# Which phonons can an electron emit or absorb once it outruns sound?

## Question

I am setting up scattering rates for electrons that drift faster than sound in CdS. The rates are integrals over the phonon wave number $q$, and I need their limits. If I drop the phonon energy from the energy balance, I get $0<q\le 2k$ for an electron of wave number $k$.

What are the limits when the phonon energy is kept, for acoustic phonons and for a dispersionless optical phonon? And when people say that emission needs a velocity above that of sound, is that the velocity of the single electron or the drift velocity?

## Answer

The limits follow from energy and momentum conservation alone. The condition $v>s$ for acoustic emission concerns the single electron. The drift velocity decides a different matter, whether the electrons as a whole amplify a sound wave, and I come to that after the limits.

### Premises and conventions

1. The band is parabolic and isotropic: $E=\hbar^2k^2/2m$, with $k>0$ and velocity $v=\hbar k/m$ relative to the lattice.
2. One phonon takes part, and no reciprocal lattice vector is added. With $\sigma=+1$ for absorption and $\sigma=-1$ for emission, $\mathbf k'=\mathbf k+\sigma\mathbf q$.
3. Energy is conserved: $E'=E+\sigma\hbar\omega_q$.
4. Acoustic phonons have $\omega_q=sq$ with the same $s$ in all directions. Optical phonons have $\omega_q=\omega_0$.

Let $\theta$ be the angle between $\mathbf k$ and $\mathbf q$, and let $q>0$.

### One equation for the angle

Insert $\mathbf k'$ into the energy balance and use $\sigma^2=1$:

$$\frac{\hbar^2}{2m}\left(k^2+2\sigma kq\cos\theta+q^2\right)=\frac{\hbar^2k^2}{2m}+\sigma\hbar\omega_q .$$

The $k^2$ terms cancel. Multiplying by $2m/\hbar^2$ and dividing by $2\sigma kq$ gives

$$\cos\theta=\frac{\omega_q}{vq}-\sigma\frac{q}{2k}. \tag{1}$$

A value of $q$ is allowed if and only if the right-hand side lies between $-1$ and $1$, because then, and only then, an angle $\theta$ exists.

### Acoustic phonons

With $\omega_q=sq$, the first term of (1) becomes $s/v$. Solve for $q$, using $k/v=m/\hbar$:

$$q=\sigma\left(\frac{2ms}{\hbar}-2k\cos\theta\right). \tag{2}$$

**Emission** ($\sigma=-1$). Here $q=2k\cos\theta-2ms/\hbar$, which is positive only if $\cos\theta>s/v$. Since $\cos\theta\le1$, such an angle exists only for $v>s$. The phonons then leave inside a cone around $\mathbf k$, and $q$ grows continuously from zero at the edge of the cone to its largest value at $\theta=0$:

$$0<q\le 2k-\frac{2ms}{\hbar}\qquad(v>s).$$

**Absorption** ($\sigma=+1$). Here $q=2ms/\hbar-2k\cos\theta$, which is positive for $\cos\theta<s/v$. The largest value belongs to $\theta=\pi$, a phonon that meets the electron head-on:

$$q\le 2k+\frac{2ms}{\hbar}.$$

The lower end depends on the speed. For $v\ge s$, $q$ comes arbitrarily close to zero as $\cos\theta\to s/v$. For $v<s$ every angle is allowed, and the smallest value, at $\theta=0$, is $2ms/\hbar-2k>0$. A subsonic electron can therefore absorb, but not the phonons of longest wavelength.

Both cases have one mechanical picture. Let $v_\parallel=v\cos\theta$ be the velocity component along $\mathbf q$. The phonon changes it by $\sigma\hbar q/m$, and with (2) this gives

$$v_\parallel'=2s-v_\parallel,\qquad\text{or}\qquad v_\parallel'-s=-(v_\parallel-s).$$

Seen from the moving wavefront, the electron bounces off it elastically. If it catches up with the wavefront ($v_\parallel>s$), it loses energy and emits. If the wavefront catches up with it or meets it head-on ($v_\parallel<s$), it gains energy and absorbs.

### Dispersionless optical phonons

Now the final energy does not depend on $q$, so the length of $\mathbf k'$ is fixed before any angle is chosen:

$$k'=rk,\qquad r=\sqrt{1+\sigma\frac{\hbar\omega_0}{E}} .$$

For absorption $r>1$. For emission a real $r>0$ needs $E>\hbar\omega_0$, and then $r<1$.

Let $\varphi$ be the angle between $\mathbf k$ and $\mathbf k'$. Since $q=|\mathbf k'-\mathbf k|$,

$$q^2=k^2\left(1+r^2-2r\cos\varphi\right).$$

This falls steadily as $\cos\varphi$ rises from $-1$ to $1$. Its extremes are $k^2(1+r)^2$ and $k^2(1-r)^2$, so

$$k|1-r|\le q\le k(1+r). \tag{3}$$

At $E=\hbar\omega_0$ the emission window has shrunk to the single value $q=k$.

The product of the two limits is $k^2|1-r^2|=k^2\hbar\omega_0/E=2m\omega_0/\hbar$. It is the same for emission and absorption and does not depend on $E$. Hence, as $k$ grows, the upper limit rises and the lower limit falls in inverse proportion to it.

### How the limits enter the rate

Take a squared matrix element $|M_q|^2$ and a phonon occupation $N_q$ that depend only on the length of $\mathbf q$, and let the final states be empty. Fermi's golden rule gives, for a crystal of volume $V$,

$$\frac1\tau=\frac{2\pi}{\hbar}\frac{V}{(2\pi)^3}\int d^3q\,|M_q|^2\left(N_q+\frac{1-\sigma}{2}\right)\delta(E'-E-\sigma\hbar\omega_q).$$

At fixed $q$, the argument of the delta function changes with $\cos\theta$ at the rate $\sigma\hbar^2kq/m$. The integral over $\cos\theta$ is therefore $m/(\hbar^2kq)$ if (1) has a solution inside the interval, and zero if it has none. The azimuth gives $2\pi$, and

$$\frac1\tau=\frac{Vm}{2\pi\hbar^3k}\int_{q_{\min}}^{q_{\max}}|M_q|^2\left(N_q+\frac{1-\sigma}{2}\right)q\,dq .$$

So the limits above are your integration limits.

As a check, let everything under the integral except $q$ be constant. For the optical window (3), $\int q\,dq=2rk^2=2kk'$. The rate is then proportional to $Vmk'/(\pi\hbar^3)$, which is $2\pi/\hbar$ times the density of final states per spin, as it must be.

### What supersonic drift adds

Suppose the electrons have a Maxwell distribution at temperature $T$, displaced by the drift velocity $\mathbf v_d$:

$$f_{\mathbf k}\propto\exp\left[-\frac{|\hbar\mathbf k-m\mathbf v_d|^2}{2mk_BT}\right].$$

Stimulated emission $\mathbf k\to\mathbf k-\mathbf q$ and the reverse absorption have the same squared matrix element and the same factor $N_q$. Their difference is proportional to $f_{\mathbf k}-f_{\mathbf k-\mathbf q}$. Expanding the squares and using $E_{\mathbf k}-E_{\mathbf k-\mathbf q}=\hbar sq$,

$$\ln\frac{f_{\mathbf k}}{f_{\mathbf k-\mathbf q}}=\frac{\hbar(\mathbf v_d\cdot\mathbf q-sq)}{k_BT}.$$

With $\alpha$ the angle between $\mathbf v_d$ and $\mathbf q$, this is positive when $v_d\cos\alpha>s$. In that case stimulated emission wins for every pair of states that the mode connects. This is where the drift velocity matters: **a single electron emits if $v>s$, while the whole distribution feeds a sound wave if $v_d\cos\alpha>s$.**

### Numbers for CdS

Take electrons drifting along the $c$ axis at $v_d=$ 6 km/s, and among them one that moves along the same axis with $E=$ 60 meV.

**Sound velocity.** The wurtzite cell holds two formula units in the volume $\frac{\sqrt3}{2}a^2c$. The compiled lattice constants $a=$ 4.136 Å and $c=$ 6.714 Å (Biswas 2022), with atomic masses of 112.41 amu for Cd and 32.06 amu for S, give a density $\rho=$ 4.82 g/cm³. For longitudinal sound along $c$, the compiled stiffness $C_{33}=$ 94.8 GPa (Oses 2018) gives

$$s=\sqrt{C_{33}/\rho}=4.43\ \text{km/s}.$$

No piezoelectric term is added to the stiffness, and the model uses this $s$ for all directions.

**Electron.** I assume an effective mass of 0.2 free-electron masses and an optical phonon energy $\hbar\omega_0=$ 40 meV. The results below therefore belong to this model. The electron has $v=$ 325 km/s and $k=$ 0.5612 nm⁻¹. The acoustic shift is $2ms/\hbar=$ 0.0153 nm⁻¹, and the optical ratios are $r=$ 0.577 for emission and $r=$ 1.29 for absorption.

| Process | Lower limit of $q$ (nm⁻¹) | Upper limit of $q$ (nm⁻¹) |
|---|---|---|
| Acoustic emission | 0 (excluded) | 1.107 |
| Acoustic absorption | 0 (excluded) | 1.138 |
| Optical emission | 0.2372 | 0.8852 |
| Optical absorption | 0.1633 | 1.286 |

All entries lie below $\pi/c=$ 4.68 nm⁻¹, the radius of a sphere that fits inside the Brillouin zone, so the table is consistent with premise 2.

The plot below shows the optical limits (3) against the electron energy, from the emission threshold upwards, for the same effective mass of 0.2 free-electron masses and $\hbar\omega_0=$ 40 meV, together with the limit $2k$ that follows when the phonon energy is dropped. The emission window opens from a single value of $q$ and lies inside the absorption window. With rising energy both upper limits approach $2k$, while both lower limits fall but stay above zero.

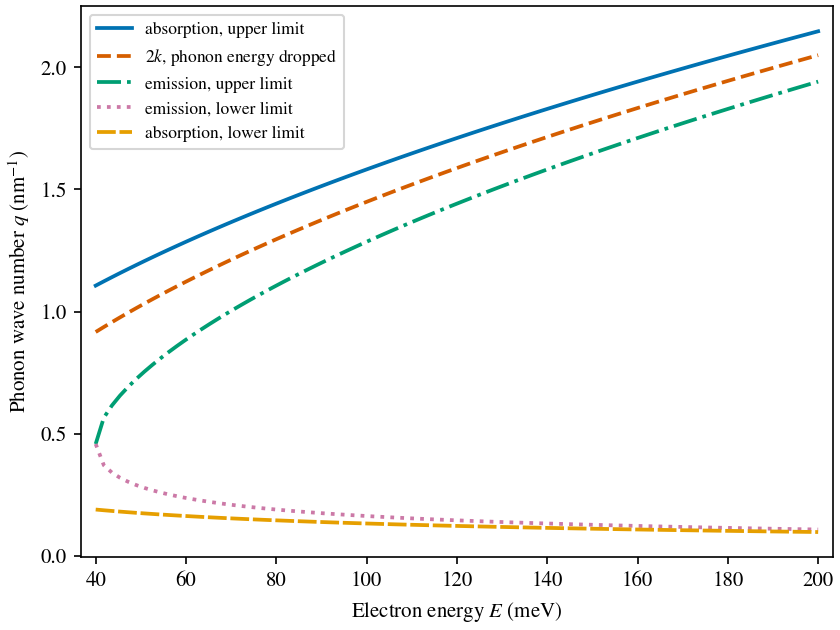

The acoustic threshold $v=s$ corresponds to an energy $ms^2/2$ of 0.0112 meV, far below the optical threshold of 40 meV. At its upper limit, the emitted acoustic phonon carries away 3.23 meV.

The drift is supersonic too, since $v_d>s$. The distribution as a whole therefore feeds the longitudinal waves whose direction lies within $\arccos(s/v_d)=$ 42.4° of the drift.